QUESTION: Why does a hole burst in a floating string have a sharp front?

I am looking at a vertical memory string with a polysilicon channel. A hole charge Q is put in at one end in a short burst, after which the string floats. The channel has hole mobility μ and capacitance c per length to the surrounding gates. If the holes move only by drift in their own field, my notes say that the charge per length is c(xf² − x²)/(6μt), with a front at xf = (9μQt/c)^(1/3). Where do the parabola and the cube root come from, and what changes if I make the gate stack thinner, so that c goes up?

ANSWER

Both follow from charge conservation plus a local capacitance. Such a channel obeys a diffusion equation whose diffusion coefficient is proportional to the charge density itself. The coefficient vanishes where there is no charge, and this permits a front.

1. Premises and conventions

The string occupies 0 ≤ x ≤ L, and the burst enters at x = 0. Let λ(x,t) ≥ 0 be the hole charge per length, in C/m. Current is positive towards increasing x.

(a) All gates are held at one constant potential, and c is uniform. The charge raises the local channel potential above its empty-channel value by

V(x,t) = λ(x,t)/c.

The empty-channel potential is uniform, so it contributes no field along x.

(b) Holes drift with constant mobility. Diffusion, trapping, generation and recombination are left out.

(c) The burst is instantaneous. For every fixed x > 0, the charge between 0 and x tends to Q as t → 0 from above.

(d) For t > 0 no current passes either end, so the total charge stays Q.

(e) For t > 0 the density and the current are continuous in x. The slope of λ may jump where λ = 0.

2. The equation of motion

The field along the channel is E = −∂V/∂x = −(1/c) ∂λ/∂x. The drift current is therefore

I = μλE = −(μ/c) λ ∂λ/∂x.

Charge conservation reads ∂λ/∂t = −∂I/∂x. With D = μ/c this becomes

∂λ/∂t = D ∂/∂x (λ ∂λ/∂x).   (1)

The factor Dλ = μV plays the part of a diffusion coefficient.

3. Reducing it to one variable

Look first for a profile that keeps its shape while its width h(t) grows:

λ(x,t) = g(ξ)/h(t),  ξ = x/h(t).

The factor 1/h keeps the charge fixed, because ∫ λ dx = ∫ g dξ. Primes on g mean d/dξ. The two sides of (1) are

∂λ/∂t = −(1/h²)(dh/dt)(g + ξg′) = −(1/h²)(dh/dt)(ξg)′,

D ∂/∂x (λ ∂λ/∂x) = (D/h⁴)(g g′)′.

Multiplying by h⁴ gives

−h² (dh/dt) (ξg)′ = D (g g′)′.

This is an equation in ξ alone if h² dh/dt is constant. Choose the constant 1/3 and h(0) = 0, which gives h = t^(1/3). Another positive constant would merely rescale ξ and g. Hence

D (g g′)′ + (1/3)(ξg)′ = 0.

Integrate once:

D g g′ + ξg/3 = K.

At ξ = 0 the first term vanishes because no current passes the end, and the second vanishes because g is finite. So K = 0. Continuity of the density and the current carries this value across any point where the slope of g jumps. What remains is a product:

g (D g′ + ξ/3) = 0.   (2)

4. Why there is a front

At each ξ, equation (2) leaves two possibilities: g = 0, or g′ = −ξ/(3D). Wherever g is positive, it therefore decreases with ξ for ξ > 0.

Could a separate patch of charge begin at some ξ₀ > 0? Continuity would require g(ξ₀) = 0, and g would then have to decrease from zero, contradicting g > 0. The charge therefore occupies a single interval starting at ξ = 0. Integrating the slope there gives

g = (b² − ξ²)/(6D) for 0 ≤ ξ ≤ b,
g = 0 for ξ > b.

The constant b must be finite, since the parabola reaches zero at a finite ξ. Put xf = b t^(1/3) and return to x, t and D = μ/c:

λ(x,t) = c(xf² − x²)/(6μt) for 0 ≤ x ≤ xf,
λ(x,t) = 0 for x > xf.   (3)

5. The total charge fixes the front

Integrate (3) over the occupied length:

Q = [c/(6μt)] ∫₀^xf (xf² − x²) dx
  = [c/(6μt)] (2xf³/3)
  = c xf³/(9μt).

Therefore

xf(t) = (9μQt/c)^(1/3).   (4)

Here Q is the whole charge, and all of it lies on the side x ≥ 0. As t → 0 the front shrinks to x = 0, so premise (c) is satisfied. At the front λ = 0, and the current −Dλ ∂λ/∂x also tends to zero, so both join continuously to the empty channel.

The far end is still uncharged until xf = L. The solution therefore satisfies the closed-end condition there up to the arrival time

tL = cL³/(9μQ).   (5)

6. Could the same burst evolve differently?

Equations (3) and (4) came from a trial form, so it remains to exclude other solutions. Suppose λ₁ and λ₂ both satisfy the premises for 0 < t < tL. Compare the charges they place between 0 and x:

w(x,t) = ∫₀^x (λ₁ − λ₂) dx′.

Both total charges equal Q, so w = 0 at x = 0 and at x = L. Since λ ∂λ/∂x = (1/2) ∂(λ²)/∂x, integrating (1) from the closed end gives

∂w/∂t = (D/2) ∂(λ₁² − λ₂²)/∂x.

Multiply by 2w, integrate over the string, and integrate by parts. The end terms vanish, and ∂w/∂x = λ₁ − λ₂, so

d/dt ∫₀^L w² dx = −D ∫₀^L (λ₁ − λ₂)(λ₁² − λ₂²) dx
  = −D ∫₀^L (λ₁ − λ₂)² (λ₁ + λ₂) dx ≤ 0.

As t → 0, premise (c) makes w → 0 at every x > 0. Also |w| ≤ Q, so dominated convergence gives ∫ w² dx → 0. This non-negative integral starts from zero and cannot grow, so it remains zero. Hence λ₁ = λ₂, and (3) with (4) is the solution for this burst up to tL.

7. What the holes do, and the energy balance

Inside the charged region the drift velocity is

v = μE = −(μ/c) ∂λ/∂x = x/(3t).

At x = xf this equals xf/(3t), which is also dxf/dt from (4). The front thus moves with the holes located there. Every other hole obeys dx/dt = x/(3t), so its ratio x/xf stays constant: the cloud stretches uniformly.

The electrostatic energy U follows from the profile. From (3) and (4), λ = [3Q/(2xf³)](xf² − x²), so

U = ∫₀^xf λ²/(2c) dx
  = [9Q²/(8c xf⁶)] (8xf⁵/15)
  = 3Q²/(5c xf).

Since xf grows as t^(1/3), U falls at the rate

−dU/dt = U/(3t) = Q²/(5c xf t).

The drift current dissipates the power

P = ∫₀^xf μλE² dx
  = [1/(9μt²)] ∫₀^xf λx² dx
  = Q xf²/(45μt²).

With xf³ = 9μQt/c from (4), this equals Q²/(5c xf t), so P = −dU/dt. The stored energy lost by the cloud is the heat produced by drift.

8. What a thinner stack changes

At fixed Q, μ and t, the front position varies as c^(−1/3), while the arrival time varies as c. For the same charge profile, more capacitance means a lower potential V = λ/c and hence a weaker driving field.

The comparison changes if the mean potential rise Vm = Q/(cL) is fixed instead. Equation (5) then becomes

tL = L²/(9μVm),

which does not contain c. A thinner stack then needs more injected charge, but the front arrives at the same time.

9. Numerical illustration: two stack thicknesses

Take a model string with cylindrical gates around the channel. Let the charge sit at the channel's outer radius a, and let a uniform dielectric of thickness d and relative permittivity εr fill the space up to the gate. Gauss's law gives the radial field λ/(2πε₀εr r). Integrating it from a to a + d and dividing λ by the resulting voltage gives

c = 2πε₀εr / ln(1 + d/a).

The conditions are a = 30 nm, L = 5000 nm, Q = 8 × 10⁻¹⁵ C and t = 10⁻⁹ s. The stack is thinned from 20 nm to 12 nm at the same channel radius. The model uses an assumed εr = 5 and an assumed hole mobility μ = 5 cm²/(V s).

Thicker stack:
c = 5.45 × 10⁻¹⁰ F/m
xf = 4040 nm
tL = 1.89 × 10⁻⁹ s

Thin stack:
c = 8.27 × 10⁻¹⁰ F/m
xf = 3520 nm
tL = 2.87 × 10⁻⁹ s

The chosen time precedes both arrivals, so (3) and (4) apply to both strings. Thinning the stack multiplies c by 1.52, the front position by 0.870 and the arrival time by 1.52.

Applying (3) and (4) to both strings gives the plotted charge profiles λ(x,t), with Q = 8 × 10⁻¹⁵ C, μ = 5 cm²/(V s) and t = 10⁻⁹ s held fixed. Each parabola meets the empty channel at a finite slope, which is the sharp front. In the thin stack the same charge reaches less far and is denser at the injection end.

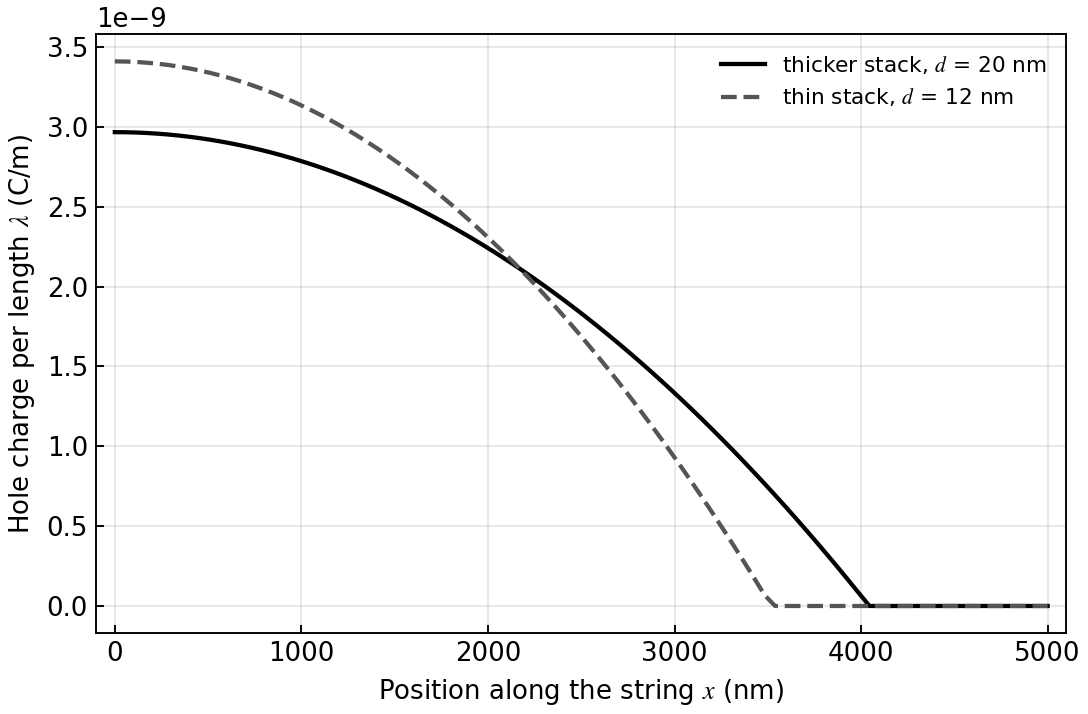

For the thin stack, the potential rise at the injection end is

V(0,t) = 3Q/(2c xf) = 4.13 V.

This also shows where the drift-only premise is consistent with the profile. For nondegenerate holes at temperature T, the Einstein relation gives a diffusion current −μ(kT/e) ∂λ/∂x, where k is Boltzmann's constant and e the elementary charge. Its ratio to the drift current is (kT/e)/V. At T = 300 K, kT/e = 0.0259 V. On the computed thin-stack profile, drift is the larger term up to

x = xf √[1 − (kT/e)/V(0,t)] = 3510 nm.

Between that point and xf the omitted diffusion term is the larger one, so the sharp edge belongs to the drift-only model. Within that model, the thin-stack burst at t = 10⁻⁹ s ends at xf = 3520 nm.